# Depolarisation ratios of the $\nu_1$ and $\nu_3$ bands of CH₄

## Problem

Model CH₄ as a regular tetrahedron (point group $T_d$) whose bonds point, in the molecular frame $xyz$, along

$$\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad \mathbf n_2=\frac{(1,-1,-1)}{\sqrt3},\quad \mathbf n_3=\frac{(-1,1,-1)}{\sqrt3},\quad \mathbf n_4=\frac{(-1,-1,1)}{\sqrt3}.$$

Treat $\nu_1$ and $\nu_3$ as harmonic stretches at fixed bond angles. In terms of the bond extensions $\Delta r_i$, their coordinates are

$$S_1=\tfrac12(\Delta r_1+\Delta r_2+\Delta r_3+\Delta r_4),\qquad S_x=\tfrac12(\Delta r_1+\Delta r_2-\Delta r_3-\Delta r_4),$$

$$S_y=\tfrac12(\Delta r_1-\Delta r_2+\Delta r_3-\Delta r_4),\qquad S_z=\tfrac12(\Delta r_1-\Delta r_2-\Delta r_3+\Delta r_4).$$

The coordinate $S_1$ is totally symmetric ($A_1$) and describes $\nu_1$. The other three are the components of the vector $\tfrac{\sqrt3}{2}\sum_i\mathbf n_i\Delta r_i$, so they span $T_2$; they describe the triply degenerate $\nu_3$.

Use Placzek's approximation: far from electronic resonance, the polarisability $\alpha$ is a real symmetric tensor that depends on the nuclear positions. Express it as a volume (the SI value divided by $4\pi\varepsilon_0$), and let stretching change it by

$$\Delta\alpha=\sum_{i=1}^4\left[b\,\mathbf 1+d\left(\mathbf n_i\mathbf n_i^{\mathsf T}-\tfrac13\mathbf 1\right)\right]\Delta r_i ,$$

with the assumed model values $b$ = 1.2 Å² and $d$ = 2.0 Å².

The Raman tensor of a coordinate $S$ is $R=\partial\alpha/\partial S$. Its Stokes transition from the vibrational ground state gives the signal

$$I=K\left\langle(\mathbf e_s\cdot R\,\mathbf e_0)^2\right\rangle .$$

Here $\mathbf e_0$ and $\mathbf e_s$ are the unit polarisation vectors of the incident and detected light. The brackets average over uniformly distributed molecular orientations, with rotational structure unresolved. The factor $K$ collects the laser intensity, number of molecules, frequency factor, squared vibrational amplitude and detector efficiency. Take it to be independent of polarisation, with an assumed ratio $w=K_3/K_1$ = 0.9 between the two bands.

In the laboratory frame the laser beam travels along $X$, and scattered light is collected at right angles, along $Y$. An analyser passes polarisation along $X$ or $Z$, and the depolarisation ratio is $\rho=I_X/I_Z$.

1. Derive $\rho_\ell$ for incident light polarised along $Z$, and $\rho_n$ for natural (unpolarised) light.
2. Evaluate both ratios for $\nu_1$ and for $\nu_3$.
3. Find both ratios when the detector collects the two bands together, and the share of $\nu_1$ in $I_Z$ for linear polarisation.

## Solution

### Step 1. Find the invariants

> **Predict.** The averaged signal is quadratic in $R$ and unchanged when $R$ is rotated. Which combinations of the components can it contain?

Split the tensor into an isotropic and a traceless part:

$$R=a\mathbf 1+B,\qquad a=\tfrac13\operatorname{tr}R .$$

Traces are unchanged by rotation, so $a^2$ and $\operatorname{tr}B^2$ are quadratic invariants. Define the anisotropy $g$ by $g^2=\tfrac32\operatorname{tr}B^2$, which in components reads

$$g^2=\tfrac12\left[(R_{xx}-R_{yy})^2+(R_{yy}-R_{zz})^2+(R_{zz}-R_{xx})^2\right]+3\left(R_{xy}^2+R_{yz}^2+R_{zx}^2\right).$$

### Step 2. Average over orientations

> **Predict.** Does a cross term between $a$ and $B$ survive? How many constants are needed to fix $\langle B_{ij}B_{kl}\rangle$?

An average over all orientations is an isotropic tensor. Thus $\langle B\rangle$ is a multiple of $\mathbf 1$; being traceless, it vanishes, and the cross term vanishes with it.

An isotropic tensor of rank four is a combination of $\delta_{ij}\delta_{kl}$, $\delta_{ik}\delta_{jl}$ and $\delta_{il}\delta_{jk}$. Symmetry in $i,j$ makes the last two coefficients equal, and the zero trace fixes the first. One constant remains:

$$\langle B_{ij}B_{kl}\rangle=C\left(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}-\tfrac23\delta_{ij}\delta_{kl}\right).$$

Set $k=i$, $l=j$ and sum over both indices. The left side becomes $\operatorname{tr}B^2=\tfrac23g^2$ and the right side $(9+3-2)C$, so $C=g^2/15$. The diagonal and off-diagonal laboratory components therefore have the mean squares

$$P_\parallel=\langle R_{ZZ}^2\rangle=a^2+\tfrac43C=\frac{45a^2+4g^2}{45},$$

$$P_\perp=\langle R_{XZ}^2\rangle=\langle R_{XY}^2\rangle=\langle R_{ZY}^2\rangle=C=\frac{3g^2}{45}.$$

### Step 3. Form the ratios

For incident polarisation along $Z$, the signals are $I_Z=KP_\parallel$ and $I_X=KP_\perp$. Hence

$$\boxed{\rho_\ell=\frac{3g^2}{45a^2+4g^2}}$$

> **Predict.** Natural light travelling along $X$ is an equal, incoherent mixture of $Y$ and $Z$ polarisations. What does the $Y$ half add to each analyser channel?

It contributes through $R_{ZY}$ and $R_{XY}$, both off-diagonal, so it adds $\tfrac12KP_\perp$ to each. The totals are $I_Z=\tfrac12K(P_\parallel+P_\perp)$ and $I_X=KP_\perp$, giving

$$\boxed{\rho_n=\frac{6g^2}{45a^2+7g^2}=\frac{2\rho_\ell}{1+\rho_\ell}}$$

Since $a^2\ge0$, any nonzero real symmetric tensor obeys $0\le\rho_\ell\le\tfrac34$ and $0\le\rho_n\le\tfrac67$. The upper limits are reached when $a=0$, and the lower limits when $g=0$.

The partners of a degenerate mode lead to orthogonal final states and share the same $K$, so their signals add. The same formulas then hold with $a^2$ and $g^2$ each summed over the partners.

### Step 4. Apply the symmetry

> **Predict.** Without using $b$ or $d$, decide which invariant vanishes for $\nu_1$ and which for $\nu_3$.

The trace of $\alpha$ has the same value for a distorted molecule and for each of its images under the point group. Its term linear in the displacements therefore contains totally symmetric coordinates alone. Every non-totally symmetric mode has $a=0$, and if it is Raman active, $\rho_\ell=\tfrac34$ and $\rho_n=\tfrac67$.

For a totally symmetric mode, $R$ itself is invariant under the group. The twofold rotations about $x$, $y$ and $z$ force its off-diagonal elements to zero, and a threefold rotation about $\mathbf n_1$ makes its diagonal elements equal. Thus $g=0$ and $\rho_\ell=\rho_n=0$. Every cubic point group contains these rotations, so the result holds for any Raman-active totally symmetric mode of a cubic molecule.

### Step 5. Build the tensors

The transformation from the $\Delta r_i$ to the four $S$ coordinates is orthogonal. Each Raman tensor is therefore the sum of the four bond tensors, weighted by the same coefficients $\pm\tfrac12$ that define its coordinate.

For $S_1$, the identity $\sum_i\mathbf n_i\mathbf n_i^{\mathsf T}=\tfrac43\mathbf 1$ cancels the terms in $d$. This leaves $R^{(1)}=2b\,\mathbf 1$, with $a=2b$ = 2.40 Å².

> **Predict.** For $S_x$ the signs are $(+,+,-,-)$. Which element of $\mathbf n_i\mathbf n_i^{\mathsf T}$ follows this pattern?

The $yz$ element takes the values $\tfrac13,\tfrac13,-\tfrac13,-\tfrac13$, so its four contributions add. The diagonal, $xy$ and $zx$ elements cancel:

$$R^{(x)}=\frac{2d}{3}\begin{pmatrix}0&0&0\\0&0&1\\0&1&0\end{pmatrix}.$$

The tensors $R^{(y)}$ and $R^{(z)}$ have the same entry, $2d/3$ = 1.33 Å², in the $zx$ and $xy$ positions respectively. Each partner has $g^2=3(2d/3)^2=\tfrac43d^2$, and the three together give $g^2=4d^2$. The model's values are:

| Band | $a^2$ (Å⁴) | $g^2$ (Å⁴) | $P_\parallel$ (Å⁴) | $P_\perp$ (Å⁴) | $\rho_\ell$ | $\rho_n$ |
|---|---|---|---|---|---|---|
| $\nu_1$ ($A_1$) | 5.76 | 0 | 5.76 | 0 | 0 | 0 |
| $\nu_3$ ($T_2$) | 0 | 16 | 1.42 | 1.07 | 3/4 | 6/7 |

### Step 6. Collect both bands together

> **Predict.** Should you add the ratios or the signals? Will $b$ and $d$ still drop out?

The detector adds the signals in each channel. Dividing both sums by $K_1$ gives

$$\rho_\ell=\frac{wP_\perp^{(3)}}{P_\parallel^{(1)}+wP_\parallel^{(3)}}=\frac{3wd^2}{45b^2+4wd^2},$$

which depends on $w$ and on $d/b$. The numerator $wP_\perp^{(3)}$ is 0.960 Å⁴, and the denominator $P_\parallel^{(1)}+wP_\parallel^{(3)}$ is 7.04 Å⁴. The units cancel, and the model gives

**$\rho_\ell$ = 0.136** and, from $2\rho_\ell/(1+\rho_\ell)$, **$\rho_n$ = 0.240**.

Natural light gives a larger depolarisation ratio than linearly polarised light at every $d/b$ in the plot, which shows $\rho_n$ and $\rho_\ell$ for the two bands together at fixed $w$ = 0.9. Both curves rise from near zero, where the isotropic $\nu_1$ scattering dominates, towards the pure $\nu_3$ values $\tfrac67$ and $\tfrac34$. The model, marked at $d/b$ = 1.67, lies on the lower part of the rise, where $\nu_1$ still supplies most of the signal.

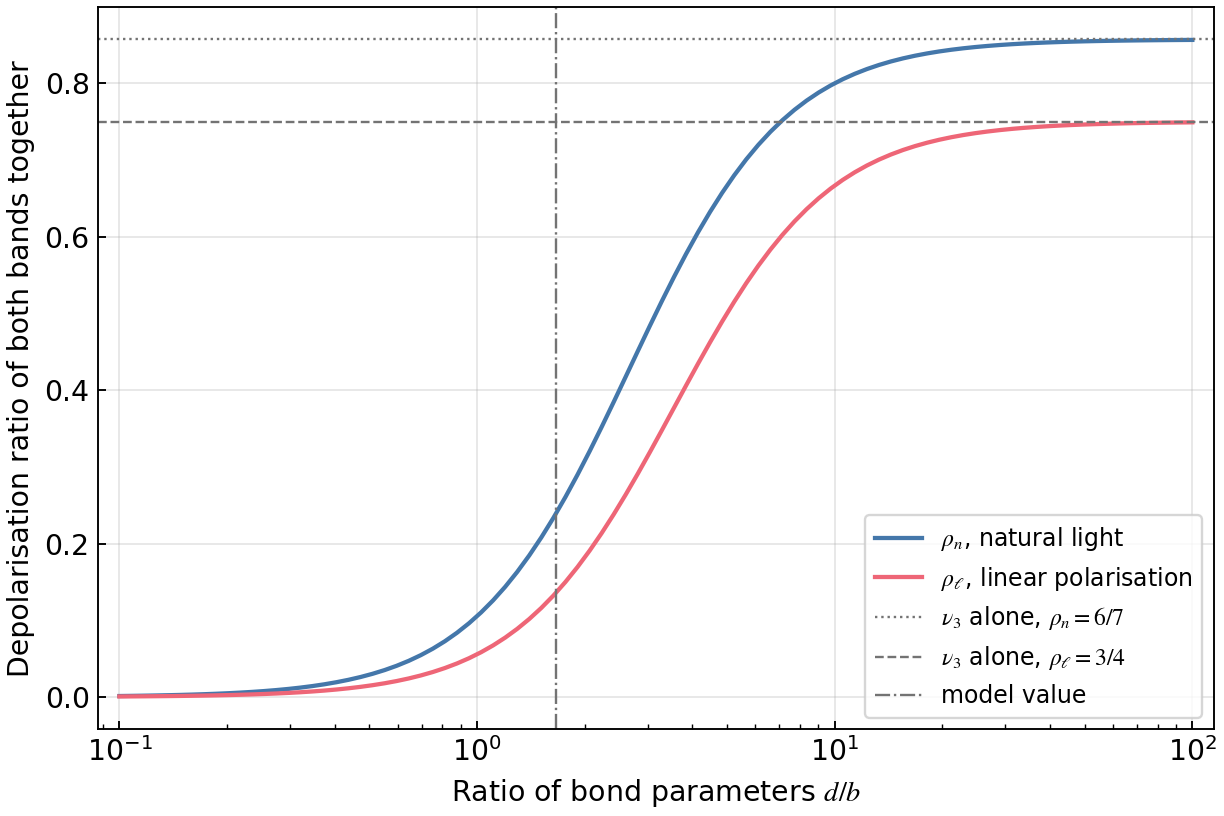

> **Predict.** With linear polarisation, can the two analyser readings separate the bands without knowledge of $b$, $d$ or $w$?

All of $I_X$ comes from $\nu_3$, whose ratio is $\tfrac34$, so $\nu_3$ contributes $\tfrac43I_X$ to $I_Z$. The remainder belongs to $\nu_1$, and its share is

$$f_1=\frac{I_Z-\tfrac43I_X}{I_Z}=1-\tfrac43\rho_\ell .$$

The two readings thus suffice, and in this model $\nu_1$ supplies the fraction **$f_1$ = 0.818** of $I_Z$.